# Moment condition for a Pearson IV implant profile

Dear colleague,

Four averages over the stopping depths of a Monte Carlo run decide whether a Pearson IV curve can match the first four moments of your boron profile. Here is the criterion with its full derivation.

## Conventions and claim

Let $x$ be the depth below the surface at $x=0$, and let $\langle\cdot\rangle$ be the average over the simulated ions, each with equal weight. Define
$$R_p=\langle x\rangle,\qquad \Delta R_p=\sqrt{\langle (x-R_p)^2\rangle}>0,\qquad t=\frac{x-R_p}{\Delta R_p},$$
$$\gamma=\langle t^3\rangle,\qquad \beta=\langle t^4\rangle,\qquad G=\gamma^2 .$$
Thus $\langle t\rangle=0$ and $\langle t^2\rangle=1$. The kurtosis $\beta$ is the non-excess one, which equals 3 for a Gaussian.

A Pearson IV density is a normalised positive function $f(t)$ on the whole line that obeys
$$q(t)\,f'(t)=(t-a)\,f(t),\qquad q(t)=c_0+c_1t+c_2t^2,\quad c_2\neq0, \tag{1}$$
where $q$ has real coefficients and no real root. I also require a finite fourth moment and $\gamma\ne0$.

**Claim.** A Pearson IV density with mean 0, variance 1, skewness $\gamma$ and kurtosis $\beta$ exists if and only if
$$0<G<32\quad\text{and}\quad \beta>\beta_+=\frac{39G+48+6(G+4)^{3/2}}{32-G}. \tag{2}$$

## Step 1: the density and its tails

Put $w=\sqrt{4c_0c_2-c_1^2}$, which is real and positive because $q$ has no real root. Split the numerator as
$$t-a=\frac{q'(t)}{2c_2}-\frac{c_1+2c_2a}{2c_2}.$$
Since $\int dt/q=(2/w)\arctan[(2c_2t+c_1)/w]$, integration of (1) gives
$$f(t)=K\,|q(t)|^{1/(2c_2)}\exp\!\left[-\frac{c_1+2c_2a}{c_2w}\arctan\frac{2c_2t+c_1}{w}\right]. \tag{3}$$
The arctangent is bounded, so each tail is proportional to $|t|^{1/c_2}$. For $c_2>0$ the function grows and cannot be normalised. For $c_2<0$ the fourth moment is finite exactly when $4+1/c_2<-1$, that is, when
$$-\tfrac15<c_2<0. \tag{4}$$
Under (4), $t^nq(t)f(t)\to0$ at both ends for $n=0,1,2,3$, because its largest power is $|t|^{5+1/c_2}$.

## Step 2: from moments to coefficients

Write $m_n=\int t^nf\,dt$. Multiply (1) by $t^n$, integrate, and integrate the left side by parts. The boundary terms vanish by Step 1, and for $n=0,\dots,3$
$$-n c_0m_{n-1}-(n+1)c_1m_n-(n+2)c_2m_{n+1}=m_{n+1}-a\,m_n , \tag{5}$$
where the first term is absent for $n=0$.

Insert $m_0=1$, $m_1=0$, $m_2=1$, $m_3=\gamma$ and $m_4=\beta$. The case $n=0$ gives $a=c_1$. The other three give
$$\begin{aligned}
c_0+3c_2&=-1,\\
2c_1+4\gamma c_2&=-\gamma,\\
3c_0+3\gamma c_1+5\beta c_2&=-\beta .
\end{aligned}\tag{6}$$
The first two equations yield $c_0=-(1+3c_2)$ and $c_1=-\gamma(1+4c_2)/2$. Substituted into the third, they give
$$A\,c_2=-(2\beta-3G-6),\qquad A=10\beta-12G-18 .$$
To see that $A\neq0$, use the identity
$$A=5(2\beta-3G-6)+3(G+4). \tag{7}$$
If $A$ were zero, the equation for $c_2$ would force $2\beta-3G-6=0$, and (7) would then give $A=3(G+4)>0$, a contradiction. Hence
$$c_0=-\frac{4\beta-3G}{A},\qquad a=c_1=-\frac{\gamma(\beta+3)}{A},\qquad c_2=-\frac{2\beta-3G-6}{A}. \tag{8}$$

## Step 3: the discriminant as a condition on kurtosis

From (8),
$$c_1^2-4c_0c_2=-\frac{P(\beta)}{A^2},\qquad P(\beta)=4(4\beta-3G)(2\beta-3G-6)-G(\beta+3)^2 .$$
The absence of real roots therefore means $P(\beta)>0$. Expansion gives
$$P(\beta)=(32-G)\beta^2-(78G+96)\beta+36G^2+63G . \tag{9}$$
For $G\neq32$, a quarter of the discriminant of $P$ in $\beta$ is
$$(39G+48)^2-(32-G)(36G^2+63G)=36(G+4)^3 ,$$
so the roots of $P$ are
$$\beta_\pm=\frac{39G+48\pm6(G+4)^{3/2}}{32-G}.$$

## Step 4: why the upper root decides

The inequality $P>0$ alone would also admit $\beta<\beta_-$ when $G<32$. The moments themselves exclude this branch. A square has a non-negative average, so
$$0\le\langle(t^2-\gamma t-1)^2\rangle=\beta-G-1,\qquad\text{hence}\quad \beta\ge G+1. \tag{10}$$
This holds for a density and equally for the finite sample of simulated ions. At the bound, (9) becomes
$$P(G+1)=-(G+4)^3<0 . \tag{11}$$

*Case $0<G<32$.* The parabola $P$ opens upward, and (11) places $G+1$ strictly between its roots. With (10), $P(\beta)>0$ is then equivalent to $\beta>\beta_+$.

*Case $G\ge32$.* For $\beta>0$,
$$P'(\beta)=2(32-G)\beta-(78G+96)<0 .$$
So $P(\beta)\le P(G+1)<0$ for every $\beta\ge G+1$, and $q$ has a real root. No Pearson IV density exists here.

This proves that (2) is necessary.

## Step 5: the condition is also sufficient

Let (2) hold, and define $a,c_0,c_1,c_2$ by (8). First check that these coefficients give an admissible density. At $\beta=3+3G/2$ the first product in $P$ vanishes, which leaves $P=-G(\beta+3)^2<0$. This value of $\beta$ therefore lies below $\beta_+$, and $\beta>\beta_+$ implies $2\beta-3G-6>0$. By (7), $A>0$. Consequently
$$c_2<0,\qquad 1+5c_2=\frac{3(G+4)}{A}>0 ,$$
which is (4). Since $\beta>\beta_+$ also gives $P>0$, $q$ has no real root. Formula (3) thus defines a normalisable density with a finite fourth moment.

It remains to show that its moments are the prescribed ones. The relations (5) hold for this density, and with $a=c_1$ they give in turn
$$\begin{aligned}
(1+2c_2)m_1&=0 &&\Rightarrow\; m_1=0,\\
(1+3c_2)m_2&=-c_0=1+3c_2 &&\Rightarrow\; m_2=1,\\
(1+4c_2)m_3&=-2c_1=\gamma(1+4c_2) &&\Rightarrow\; m_3=\gamma,\\
(1+5c_2)m_4&=-3c_0-3\gamma c_1=\beta(1+5c_2) &&\Rightarrow\; m_4=\beta .
\end{aligned}$$
The last equality in the fourth line is the third equation of (6). Every factor on the left is positive by (4), so each division is allowed. The claim is proved.

The sign of $\gamma$ enters (2) through its square alone, but it does fix the side on which the peak lies. Because $q<0$ everywhere, (1) makes $f$ rise for $t<c_1$ and fall for $t>c_1$. The single maximum is at
$$x_{\rm peak}=R_p+c_1\Delta R_p .$$
For $\gamma<0$, (8) gives $c_1>0$, so the peak is deeper than the mean range.

## Illustration: boron in amorphous silicon

Take a model boron profile in amorphous silicon with these assumed moments: $R_p$ = 300 nm, $\Delta R_p$ = 70 nm, $\gamma$ = −0.9 and $\beta$ = 5.5. They refer to the density on the whole line.

The kurtosis $\beta$ is plotted against the squared skewness $G$, with the threshold $\beta_+$ from (2) and the bound $G+1$ from (10), below which no distribution exists. A Pearson IV density requires a point above the upper curve, and the threshold rises faster with $G$ than the bound does. The point for the model boron profile lies in the allowed region.

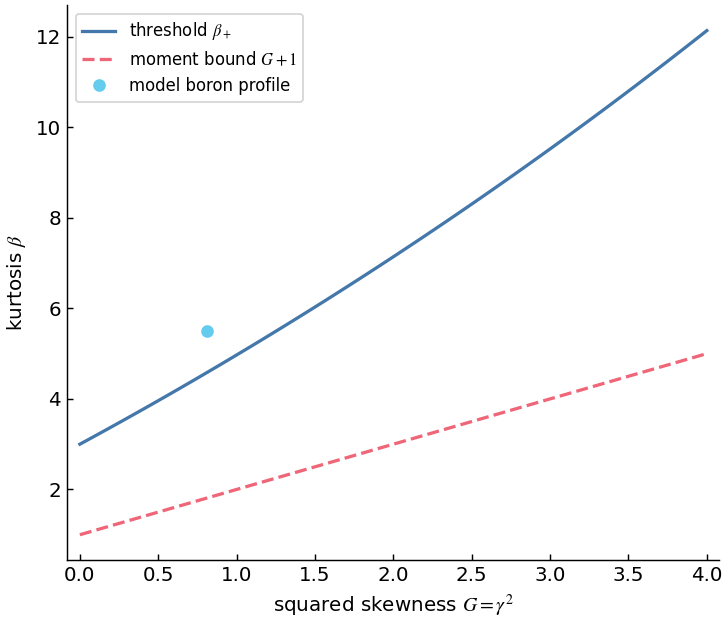

Here $G$ = 0.810, which is below 32, and (2) gives the threshold $\beta_+$ = 4.581. The assumed kurtosis exceeds it by 0.919, so a Pearson IV density with these four moments exists. Its coefficients from (8) are

| Coefficient | Value |
|---|---|
| $c_0$ | −0.7174 |
| $c_1$ | 0.2804 |
| $c_2$ | −0.09421 |

The discriminant $c_1^2-4c_0c_2$ is −0.192, negative as required. The tails follow $|t|^p$ with $p=1/c_2$ = −10.6, and the peak lies at a depth of 319.6 nm, deeper than $R_p$ by 19.6 nm. Integration of (3) over $x<0$ shows that the whole-line density places a fraction 0.00201 of the ions outside the surface.